Effective tunnelling length at a thickened gate overlap

QUESTION

The gate of an off-state transistor overlaps the drain over a length L. The dielectric between them is silicon oxynitride. Its thickness has the minimum t₀ at the inner end of the overlap, x = 0, and grows towards the gate edge, x = L. Find the tunnelling leakage per unit gate width at low bias for

(i) a linear profile, t(x) = t₀ + s x, with s > 0;
(ii) a parabolic profile, t(x) = t₀ + x²/(2R), with R > 0.

Express each answer as the current density J(t₀) at the thinnest point times an effective length. State how long the overlap must be for this length to be independent of L.

PREMISES AND CONVENTIONS

P1. The drain is at a potential V > 0 relative to the gate, so electrons tunnel from gate to drain. J denotes the magnitude of the current density, and q > 0 is the elementary charge.

P2. Tunnelling is local. At each x the electrons cross the dielectric perpendicular to the flat drain surface, along z, and J depends on x through the local thickness t(x). The thickness varies slowly enough along x for this description to be adopted.

P3. The gate and the drain are equipotentials. Built-in potential differences, charge in the dielectric and band bending in the electrodes are set to zero. The full voltage V therefore drops across the dielectric at every x, linearly in z.

P4. At zero bias the barrier is rectangular, with height φ above the common Fermi level. The tunnelling electron has effective mass m in the dielectric. The bias satisfies qV < φ.

P5. The current density is J = A D. Here D is the WKB (semiclassical) transmission for an electron at the gate Fermi level with no momentum parallel to the interface. The prefactor A may depend on V but not on t. Step 7 replaces this last condition by A ∝ 1/t.

SOLUTION

Step 1. Current density as a function of thickness

Let z run from 0 at the gate to t at the drain. Measured from the gate Fermi level, the barrier is φ − qVz/t. The local decay constant of the wave amplitude is

κ(z) = √[2m(φ − qVz/t)]/ħ.

Define the zero-bias decay constant and the reduced bias by

κ = √(2mφ)/ħ,  v = qV/φ.

The WKB transmission is D = exp[−2 ∫₀ᵗ κ(z) dz]. With y = z/t the integral becomes

∫₀ᵗ κ(z) dz = κt ∫₀¹ √(1 − vy) dy = κt f(v),

f(v) = (2/(3v)) [1 − (1 − v)^(3/2)].

The exponent is thus proportional to t at any fixed bias with 0 < v < 1. Expanding (1 − v)^(3/2) = 1 − 3v/2 + 3v²/8 + … gives

f(v) = 1 − v/4 + …,

so f → 1 as v → 0. The transmission is D = exp[−2κf(v)t]. The factor 2 appears because D is a probability, while κ describes an amplitude.

Dividing J(t) = A exp[−2κf(v)t] by its value at t₀ removes the prefactor:

J(t) = J(t₀) exp[−2κf(v)(t − t₀)].

For low bias, f(v) in this ratio is set to its limit 1, while J(t₀) keeps its value at the applied voltage:

J(t) = J(t₀) exp[−2κ(t − t₀)].  (1)

Step 2. Definition of the effective length

By P2, the leakage per unit gate width is the integral of J along the overlap:

I/W = ∫₀ᴸ J(t(x)) dx = J(t₀) ℓ(L),

ℓ(L) = ∫₀ᴸ exp{−2κ[t(x) − t₀]} dx.  (2)

The length ℓ(L) is the width of a uniform strip of thickness t₀ that would carry the same current. Since t(x) ≥ t₀, the integrand is at most 1, and ℓ(L) ≤ L.

Step 3. Linear profile

Here t − t₀ = s x. Equation (2) gives

ℓ(L) = ∫₀ᴸ exp(−2κs x) dx = [1 − exp(−2κsL)]/(2κs).

Let ℓ₁ be the limit for L → ∞:

ℓ₁ = 1/(2κs).  (3)

The leakage at finite overlap is then

I/W = J(t₀) ℓ₁ [1 − exp(−L/ℓ₁)].  (4)

Step 4. Parabolic profile

Here 2κ(t − t₀) = κx²/R. Substitute u = x√(κ/R), so that dx = √(R/κ) du:

ℓ(L) = √(R/κ) ∫₀^(L√(κ/R)) exp(−u²) du.

For L → ∞ the required integral is G = ∫₀^∞ exp(−u²) du. Its square is an integral over the first quadrant of a plane, which polar coordinates turn into

G² = ∫₀^(π/2) dθ ∫₀^∞ exp(−r²) r dr = (π/2)(1/2) = π/4.

Since G > 0, G = √π/2. The limiting length is

ℓ₂ = (1/2) √(πR/κ).  (5)

For finite L, use the error function erf(z) = (2/√π) ∫₀ᶻ exp(−u²) du. The leakage is

I/W = J(t₀) ℓ₂ erf(L√(κ/R)).  (6)

Equation (5) gives √(κ/R) = √π/(2ℓ₂), so the argument can also be written √π L/(2ℓ₂).

Step 5. Required length of the overlap

An overlap equal to the effective length is not sufficient for the limiting formulas. Setting L = ℓ₁ in (4) gives the fraction 1 − 1/e = 0.632 of the limiting current. Setting L = ℓ₂ in (6) gives erf(√π/2) = 0.790.

Let ε, with 0 < ε < 1, be the largest acceptable missing fraction of the limiting current. For the linear profile the missing fraction is exp(−L/ℓ₁), and the condition is

L ≥ ℓ₁ ln(1/ε).  (7)

For the parabolic profile the missing fraction is erfc(z) = 1 − erf(z), with z = L√(κ/R). Shifting the integration variable by z gives

erfc(z) = (2/√π) ∫₀^∞ exp[−(z + u)²] du.

Because z and u are non-negative, (z + u)² ≥ z² + u². Hence

erfc(z) ≤ exp(−z²) (2/√π) ∫₀^∞ exp(−u²) du = exp(−z²).

It is therefore sufficient that exp(−z²) ≤ ε, or

L ≥ √[(R/κ) ln(1/ε)] = (2ℓ₂/√π) √[ln(1/ε)].  (8)

For ε = 1/100 these conditions read L ≥ 4.61 ℓ₁ and L ≥ 2.42 ℓ₂. When L satisfies them, the results to within the fraction ε are

linear: I/W = J(t₀)/(2κs);
parabolic: I/W = (J(t₀)/2) √(πR/κ).

Step 6. Meaning and comparison of the two lengths

At x = ℓ₁ the linear profile has thickened by sℓ₁ = 1/(2κ). At x = ℓ₂ the parabolic profile has thickened by ℓ₂²/(2R) = π/(8κ). In both cases the thickness rise that sets the effective length is a fixed fraction of the decay length 1/κ, whatever the values of s and R.

Now let both profiles reach the same thickness t₀ + d at the gate edge. Then s = d/L and R = L²/(2d), which gives

ℓ₁ = L/(2κd),  ℓ₂ = (L/2) √[π/(2κd)],

ℓ₂/ℓ₁ = √(πκd/2).  (9)

The parabolic profile has the larger limiting leakage when κd > 2/π. It starts with zero slope, so a longer part of the overlap stays close to the minimum thickness.

At finite bias below qV = φ, Step 1 replaces κ by κf(v) throughout. This multiplies ℓ₁ by 1/f and ℓ₂ by 1/√f. Since √(1 − vy) < 1 for y > 0, f < 1, and both lengths increase with respect to their low-bias values.

Step 7. Effect of a prefactor proportional to 1/t

Suppose that A is proportional to 1/t instead of being independent of t. Equation (1) then acquires the factor t₀/t = 1/(1 + g), where g(x) = [t(x) − t₀]/t₀ ≥ 0. Let ℓ′ be the new effective length for a long overlap. With ⟨…⟩ denoting an average over x weighted by exp[−2κ(t − t₀)],

ℓ′/ℓ = ⟨1/(1 + g)⟩ ≤ 1.

A lower bound follows from the identity, valid for any constant a ≥ 0,

1/(1 + g) = 1/(1 + a) − (g − a)/(1 + a)² + (g − a)²/[(1 + g)(1 + a)²].

The last term is non-negative. Choosing a = ⟨g⟩ makes the average of the middle term vanish, so

1/(1 + ⟨g⟩) ≤ ℓ′/ℓ ≤ 1.  (10)

For the linear profile the weight exp(−x/ℓ₁) gives ⟨x⟩ = ℓ₁, hence

⟨g⟩ = sℓ₁/t₀ = 1/(2κt₀).

For the parabolic profile the weight is exp(−κx²/R). Integration by parts gives ⟨x²⟩ = R/(2κ), hence

⟨g⟩ = ⟨x²⟩/(2Rt₀) = 1/(4κt₀).

The correction to either effective length therefore vanishes as κt₀ → ∞, independently of s and R.

NUMERICAL ILLUSTRATION

Consider a model silicon oxynitride layer with an assumed barrier height φ = 2.5 eV and an assumed effective mass m = 0.4 mₑ, where mₑ is the free-electron mass. The exercise specifies

minimum thickness: t₀ = 1.5 nm;
overlap length: L = 12 nm;
thickness rise at the gate edge: d = 0.6 nm;
drain-to-gate voltage: V = 0.1 V;
current density at t₀ and this voltage: J(t₀) = 10 A/cm².

The decay constant is

κ = √(2mφ)/ħ = 5.12 nm⁻¹.

The profile parameters are s = d/L = 0.0500 and R = L²/(2d) = 120 nm. Equations (3) and (5) give

ℓ₁ = 1/(2κs) = 1.95 nm,
ℓ₂ = (1/2)√(πR/κ) = 4.29 nm.

Their ratio is 2.20, in agreement with √(πκd/2) from equation (9).

The parabolic profile has a larger effective length ℓ(L) than the linear one at every overlap length L > 0 in the plot, where s = 0.0500, R = 120 nm and κ = 5.12 nm⁻¹ are held fixed as L varies. Both curves first rise with L and then level off at their limits ℓ₁ and ℓ₂, which they approach closely only when L is several times ℓ₁ or about twice ℓ₂.

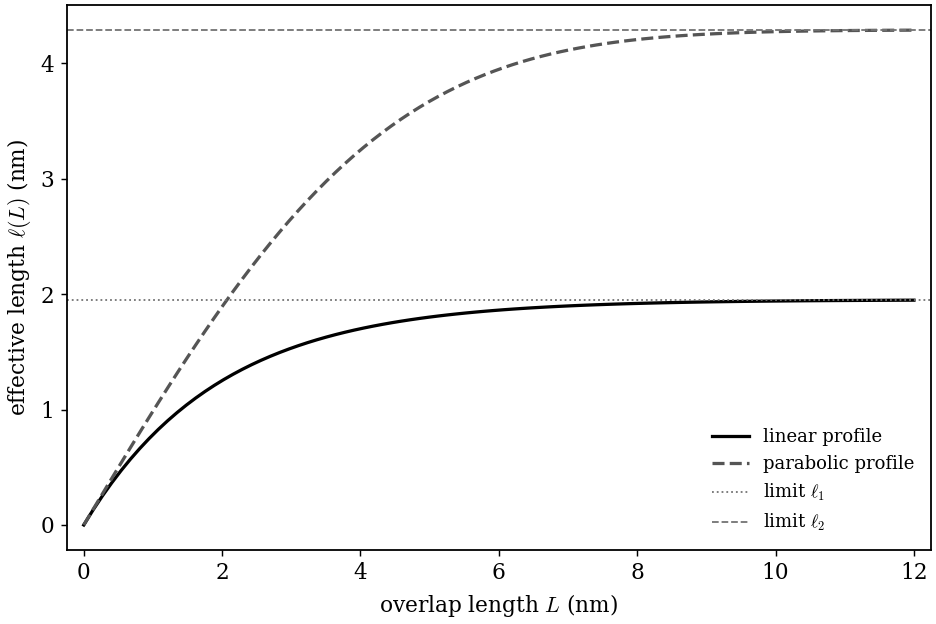

The fractions missing because the overlap is finite are exp(−L/ℓ₁) = 0.0021 and erfc(L√(κ/R)) = 4.5 × 10⁻⁴. Both are below one percent, so the limiting formulas meet that tolerance. Keeping the finite-length factors of (4) and (6), the leakages per unit gate width are

linear: I/W = 1.95 × 10⁻⁴ A/m;
parabolic: I/W = 4.29 × 10⁻⁴ A/m;
uniform thickness t₀ over the same overlap: J(t₀)L = 0.00120 A/m.

Thickening thus reduces the model leakage to 0.162 of the uniform value for the linear profile and to 0.357 for the parabolic one.

Two checks use the results derived above. First, the reduced bias is v = 0.0400, so replacing κ by κf(v) multiplies ℓ₁ by 1.010 and ℓ₂ by 1.005. Second, if A were proportional to 1/t, equation (10) would place ℓ′/ℓ between 0.939 and 1 for the linear profile, and between 0.968 and 1 for the parabolic profile.